# Why does the SCAN switching function need a fine grid if it is smooth?

**Question**

SCAN blends two energy densities with the switching function

$$
f(\alpha)=\begin{cases}\exp\!\left(-\dfrac{c_1\alpha}{1-\alpha}\right), & \alpha<1,\\ 0, & \alpha=1,\\ -d\,\exp\!\left(\dfrac{c_2}{1-\alpha}\right), & \alpha>1,\end{cases}\tag{1}
$$

where, for exchange, $c_1$ = 0.667, $c_2$ = 0.8 and $d$ = 1.24. Both exponents diverge at $\alpha=1$. Is $f$ smooth there, and where is it steepest? What does its shape do to the $\tau$-derivative of the energy density in the orbital equations, and how do I turn that into a grid spacing? I would also like to see a comparison with the r²SCAN polynomial for something like a Si–Si bond.

**Answer**

The function is infinitely differentiable, and every derivative vanishes at $\alpha=1$. The magnitude of its slope therefore falls to zero between two peaks. In space this dip has a width of order $c_i/|\nabla\alpha|$, and the grid spacing needed is that length times a factor set by the tolerance. Here is the derivation.

## 1. Premises, and where the slope enters

Take a spin-unpolarised system in a periodic cell, with smooth orbitals and density $n>0$. In Hartree atomic units, with sums over occupied spin orbitals,

$$
n=\sum_i|\psi_i|^2,\qquad \tau=\tfrac12\sum_i|\nabla\psi_i|^2,\qquad \alpha=\frac{\tau-\tau_W}{\tau_u},
$$

$$
\tau_W=\frac{|\nabla n|^2}{8n},\qquad \tau_u=\tfrac{3}{10}(3\pi^2)^{2/3}n^{5/3}.
$$

The Cauchy–Schwarz inequality gives $\tau\ge\tau_W$, so $\alpha\ge0$. Let the energy be $E=\int g\,d^3r$ with

$$
g=g_1+f(\alpha)\,(g_0-g_1).
$$

Here $g_0(n,\nabla n)$ and $g_1(n,\nabla n,\alpha)$ are smooth functions whose detailed form is not needed. Since $f(0)=1$ and $f(1)=0$, the energy density is $g_0$ at $\alpha=0$ and $g_1$ at $\alpha=1$. The constants in (1) are taken to satisfy $0<c_1<2$, $c_2>0$ and $d>0$.

Varying $\psi_i^*$ gives $\delta n=\psi_i\,\delta\psi_i^*$ and $\delta\tau=\frac12\nabla\psi_i\cdot\nabla\delta\psi_i^*$. Integration by parts leaves no boundary terms in a periodic cell, so

$$
\frac{\delta E}{\delta\psi_i^*}=\left[\frac{\partial g}{\partial n}-\nabla\cdot\frac{\partial g}{\partial\nabla n}\right]\psi_i-\frac12\nabla\cdot\left(g_\tau\nabla\psi_i\right),\qquad g_\tau\equiv\frac{\partial g}{\partial\tau}.
$$

Between basis functions $\chi_a$ and $\chi_b$, one more integration by parts turns the last term into the matrix element

$$
V^{\tau}_{ab}=\frac12\int g_\tau\,\nabla\chi_a^*\cdot\nabla\chi_b\,d^3r .\tag{2}
$$

At fixed $n$ and $\nabla n$ we have $\partial\alpha/\partial\tau=1/\tau_u$. The chain rule then gives

$$
g_\tau=\frac{1-f}{\tau_u}\,\frac{\partial g_1}{\partial\alpha}-\frac{g_0-g_1}{\tau_u}\,w(\alpha),\qquad w\equiv-f'.\tag{3}
$$

I call the second term the *switching term*. The rest of the answer concerns its factor $w$.

## 2. All derivatives vanish at $\alpha=1$

Put $u=|\alpha-1|$, and label the side $\alpha<1$ by $i=1$ and the side $\alpha>1$ by $i=2$. On side 1, $\alpha/(1-\alpha)=1/u-1$. The two branches thus have the same form:

$$
f=D_1e^{-c_1/u}\quad(\alpha<1),\qquad f=-D_2e^{-c_2/u}\quad(\alpha>1),
$$

with $D_1=e^{c_1}$ and $D_2=d$.

For either side set $t=c_i/u$, so that $d/du=-(t^2/c_i)\,d/dt$. Acting on a polynomial $P(t)$ times $e^{-t}$, this operator gives $t^2(P-P')e^{-t}/c_i$. By induction,

$$
\frac{d^k}{du^k}e^{-c_i/u}=\frac{P_k(t)}{c_i^k}\,e^{-t},\qquad P_0=1,\qquad P_{k+1}=t^2\,(P_k-P_k').\tag{4}
$$

Each $P_k$ is a polynomial, and the first two steps give $P_1=t^2$ and $P_2=t^3(t-2)$.

As $\alpha\to1$ from either side, $t\to\infty$, and $e^{-t}$ takes any polynomial to zero. Every derivative therefore tends to zero from both sides.

To get the derivatives at the point itself, suppose that $f^{(k)}$ is continuous at 1 with value zero, which holds for $k=0$. By the mean value theorem its difference quotient at 1 equals $f^{(k+1)}$ at an intermediate point, and that tends to zero. So $f^{(k+1)}$ exists at 1, vanishes and is continuous there. Hence

$$
\boxed{f^{(k)}(1)=0\quad\text{for all }k\ge0.}
$$

The Taylor series about $\alpha=1$ is identically zero, while $f$ is nonzero at every other point. The function is smooth but not analytic at $\alpha=1$. On a surface $\alpha=1$ the switching term vanishes, and (3) reduces to $g_\tau=\tau_u^{-1}\,\partial g_1/\partial\alpha$.

## 3. The two peaks

On side 1, $d/d\alpha=-d/du$ and $f$ is positive. On side 2, $d/d\alpha=+d/du$ and $f$ is negative. Equation (4) with $k=1$ therefore gives the same expression on both sides:

$$
w=\frac{D_i}{c_i}\,t^2e^{-t}>0 .\tag{5}
$$

Thus $f$ decreases monotonically and $w=|f'|$.

The derivative of $t^2e^{-t}$ is $t(2-t)e^{-t}$, which is positive for $t<2$ and negative for $t>2$. Each side has a single maximum, at $t=2$, that is, at $u=c_i/2$, where $t^2e^{-t}=4e^{-2}$. Restoring $D_1$ and $D_2$,

$$
\boxed{\begin{aligned}|f'|_{\max}&=\frac{4e^{c_1-2}}{c_1}&&\text{at }\alpha=1-\frac{c_1}{2},\\ |f'|_{\max}&=\frac{4d\,e^{-2}}{c_2}&&\text{at }\alpha=1+\frac{c_2}{2}.\end{aligned}}\tag{6}
$$

The premise $c_1<2$ puts the first peak inside the physical range $\alpha>0$.

Each inner wall of the dip reaches half the height of its own peak where $t^2e^{-t}=2e^{-2}$ with $t>2$. The left side is monotonic in that range, so there is one root, $t_h$ = 4.156. The half-height points lie at $u=c_i/t_h$.

## 4. The width in space

Choose a point on a surface $\alpha=1$ where $\gamma=|\nabla\alpha|$ is nonzero. Let $x$ be the distance along the normal, toward increasing $\alpha$. I now adopt a local model with two premises:

1. The indicator is a linear ramp, $\alpha=1+\gamma x$.
2. The factor $(g_0-g_1)/\tau_u$ in (3) and the basis-function gradients in (2) are constant along $x$.

The switching term is then proportional to $w(1+\gamma x)$, and an interval $\Delta\alpha$ corresponds to a length $\Delta\alpha/\gamma$. Adding the distances on the two sides gives the peak-to-peak and half-height widths of the dip:

$$
\boxed{\ell_{pp}=\frac{c_1+c_2}{2|\nabla\alpha|},\qquad \ell_h=\frac{c_1+c_2}{t_h\,|\nabla\alpha|}.}\tag{7}
$$

## 5. From the width to the grid spacing

Under these premises, the switching term contributes to (2) a constant times an integral of $w$ along $x$. To define a test integral without end points, continue the first branch of (1) to negative $\alpha$ and let the ramp cover the whole line. Then

$$
I=\int_{-\infty}^{\infty}w(1+\gamma x)\,dx=\frac{f(-\infty)-f(\infty)}{\gamma}=\frac{e^{c_1}+d}{\gamma}.
$$

A uniform grid of spacing $h$ and offset $x_0$ replaces this by

$$
Q=h\sum_{j=-\infty}^{\infty}w\big(1+\gamma(x_0+jh)\big).
$$

The integrand is smooth, and it and its derivatives decay at least as fast as $x^{-2}$, so the Poisson summation formula applies. Its $m=0$ term is $I$, and the remaining terms are the error:

$$
\gamma\,(Q-I)=\sum_{m\ne0}\hat w(q_m)\,e^{iq_m\gamma x_0},\qquad q_m=\frac{2\pi m}{\gamma h},\tag{8}
$$

with the convention $\hat w(q)=\int w(1+v)\,e^{-iqv}\,dv$.

**The transform.** Substitute $v=-c_1/t$ on side 1 and $v=c_2/t$ on side 2. By (5), $w\,|dv|=D_ie^{-t}\,dt$ on each side, so

$$
\hat w(q)=D_1\Phi(-ic_1q)+D_2\Phi(ic_2q),\tag{9}
$$

$$
\Phi(z)=\int_0^\infty e^{-t-z/t}\,dt=2\sqrt z\,K_1(2\sqrt z).
$$

The last equality is the standard integral representation of the modified Bessel function $K_1$, with the principal square root. It holds for $\operatorname{Re}z>0$ and extends to imaginary $z$ by dominated convergence.

**Fine grids.** Below, $\simeq$ means that the ratio of the two sides tends to 1 in the stated limit. For large $|\zeta|$ in the right half-plane, $K_1(\zeta)\simeq\sqrt{\pi/2\zeta}\;e^{-\zeta}$. For $z=\pm iy$ with $y>0$, the argument $\zeta=2\sqrt z$ has modulus $2\sqrt y$ and real part $\sqrt{2y}$. Therefore

$$
|\Phi(\pm iy)|\simeq\sqrt\pi\,y^{1/4}e^{-\sqrt{2y}}\qquad(y\to\infty).
$$

In (8), the harmonic $m$ has $y=|m|\,y_i$ with $y_i=2\pi c_i/(\gamma h)$. Relative to the first harmonic it carries the factor $|m|^{1/4}\exp[-(\sqrt{|m|}-1)\sqrt{2y_i}]$. The sum of these factors over $|m|\ge2$ tends to zero as $h\to0$.

Let $\delta$ be the largest value of $\gamma|Q-I|$ over all offsets. The triangle inequality bounds it by $2\sum_{m\ge1}\sum_iD_i|\Phi(imy_i)|$, whose fine-grid form is

$$
B(h)=2\sqrt\pi\sum_{i=1}^{2}D_i\,y_i^{1/4}e^{-\sqrt{2y_i}},\qquad y_i=\frac{2\pi c_i}{\gamma h}.\tag{10}
$$

There is also a lower bound. Equation (8) is a Fourier series in $x_0$, and no Fourier coefficient can exceed the maximum modulus of its function, so $\delta\ge|\hat w(q_1)|$.

For $c_1\ne c_2$, the side with the smaller constant $c_{\min}$ dominates both bounds as $h\to0$. They then have the same exponent, and $\ln(1/\delta)\simeq\sqrt{4\pi c_{\min}/(\gamma h)}$. Solving for the spacing,

$$
\boxed{h\simeq\frac{c_{\min}}{|\nabla\alpha|}\;\frac{4\pi}{\ln^2(1/\delta)}\qquad(\delta\to0).}\tag{11}
$$

The length scale of the dip sets the scale of the spacing, and the tolerance supplies the dimensionless factor. In this limit, doubling the number of correct digits takes four times as many points along the normal. Equation (11) keeps the exponent alone, so for a finite tolerance I use (10), which keeps the prefactor too.

## 6. Illustration: a model Si–Si bond, SCAN against r²SCAN

**The polynomial.** On $0\le\alpha\le5/2$, r²SCAN replaces (1) by $p(\alpha)=\sum_{k=0}^7p_k\alpha^k$. Eight conditions define it:

- $p$ matches $f$ and its first two derivatives at $\alpha=0$.
- $p(1)=0$.
- $p$ matches $f$ and its first three derivatives at $\alpha=5/2$.

This is a Hermite interpolation problem, so its solution is unique. The conditions at zero give $p_0=1$, $p_1=-c_1$ and $p_2=c_1^2/2-c_1$. With the exchange constants in the question, the other five give $p_3$ = −0.663087, $p_4$ = 1.45130, $p_5$ = −0.887998, $p_6$ = 0.234529 and $p_7$ = −0.0231858.

In r²SCAN the denominator of the indicator is $\tau_u+\eta\tau_W$, with a regularisation parameter $\eta$. I set $\eta=0$ so that both switching functions receive the same argument. The slopes at the three points found above are:

| Point | $\alpha$ | SCAN, $-f'$ | r²SCAN, $-p'$ |
|---|---|---|---|
| lower peak | 0.6665 | 1.58 | 1.13 |
| centre of the dip | 1 | 0 | 0.935 |
| upper peak | 1.400 | 0.839 | 0.592 |

The polynomial passes through $\alpha=1$ with a nonzero slope, so its switching term does not vanish there when $g_0\ne g_1$.

What does a grid have to resolve in SCAN that it does not in r²SCAN? The plot shows $-f'$ and $-p'$ over $0\le\alpha\le5/2$ for the exchange constants $c_1$ = 0.667, $c_2$ = 0.8 and $d$ = 1.24. The SCAN curve falls steeply from its peaks at $\alpha$ = 0.6665 and 1.400 into a flat-bottomed dip that reaches zero at $\alpha=1$, while the r²SCAN curve crosses the same region with no dip.

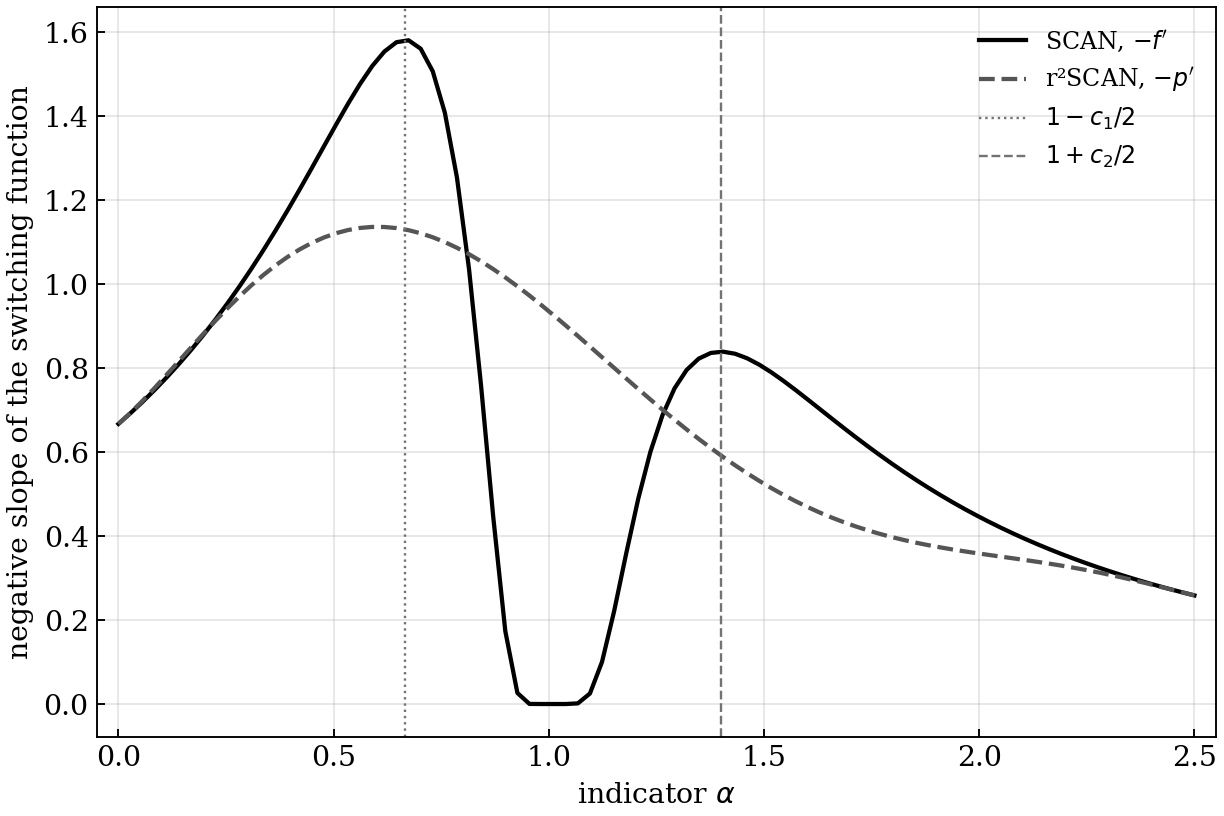

**The model.** Represent a line that runs alternately through bond centres and the open regions between bonds by

$$
\alpha(x)=1-A\cos\frac{2\pi x}{L},
$$

with a bond centre at $x=0$. The amplitude $A$ = 0.8 and the period $L$ = 4 Å are assumed, and premise 2 of section 4 is kept. The numbers below belong to this model and are not values for real silicon.

The indicator runs from 0.20 to 1.8. This range contains both peaks and lies inside the interval of the polynomial. The profile crosses $\alpha=1$ at $x=L/4$ and $x=3L/4$, with $\gamma=2\pi A/L$ = 1.26 Å⁻¹. Equation (7) gives $\ell_{pp}$ = 0.584 Å and $\ell_h$ = 0.281 Å.

**SCAN on the grid.** Numerical integration gives the mean of $w$ over one period as $\bar w$ = 0.8197. Now estimate this mean from $N$ equally spaced points starting at $x=0$, so that $h=L/N$ and $q_m=mN/A$.

For $N$ divisible by 4, both crossings fall on grid points. Treat each as a linear ramp with $x_0=0$, add their errors from (8), and divide by $L\bar w$. Since $\gamma L=2\pi A$, the predicted relative error and its envelope from (10) are

$$
\epsilon_{\rm ramp}=\frac{2}{\pi A\bar w}\sum_{m\ge1}\operatorname{Re}\hat w\!\left(\frac{mN}{A}\right),\qquad \epsilon_{\rm env}=\frac{B(h)}{\pi A\bar w}.
$$

The table compares them with the relative error of the grid sum evaluated directly on the cosine profile.

| $N$ | $h$ (Å) | direct error | $\epsilon_{\rm ramp}$ | $\epsilon_{\rm env}$ |
|---|---|---|---|---|
| 8 | 0.500 | −0.17 | −0.17 | 0.21 |
| 16 | 0.250 | 0.015 | 0.015 | 0.052 |
| 32 | 0.125 | 0.0043 | 0.0043 | 0.0068 |
| 64 | 0.0625 | −2.6 × 10⁻⁴ | −2.7 × 10⁻⁴ | 3.7 × 10⁻⁴ |
| 128 | 0.0312 | −1.2 × 10⁻⁶ | −1.3 × 10⁻⁶ | 5.7 × 10⁻⁶ |

In every row the direct error lies inside the envelope and differs from the ramp prediction by less than a tenth of the envelope. The two crossings of $\alpha=1$ thus account for the grid error to that accuracy.

Requiring $\epsilon_{\rm env}$ = 0.0001 gives $h$ = 0.049 Å. That is about 82 points per period, or 5.7 spacings across the half-height width.

**r²SCAN on the grid.** The slope $p'$ has degree 6 in $\alpha$, so on this profile it contains the harmonics $e^{2\pi imx/L}$ with $|m|\le6$ and no others. The grid sum of such a harmonic is a geometric series that vanishes for $0<|m|<N$. Every uniform grid with $N\ge7$ therefore returns the mean of $-p'$, which is 0.7883, with zero quadrature error.

In this model bond, the polynomial's mean slope is integrated without error at a spacing of 0.57 Å, while the SCAN function needs 0.049 Å to bring its error envelope down to 0.0001.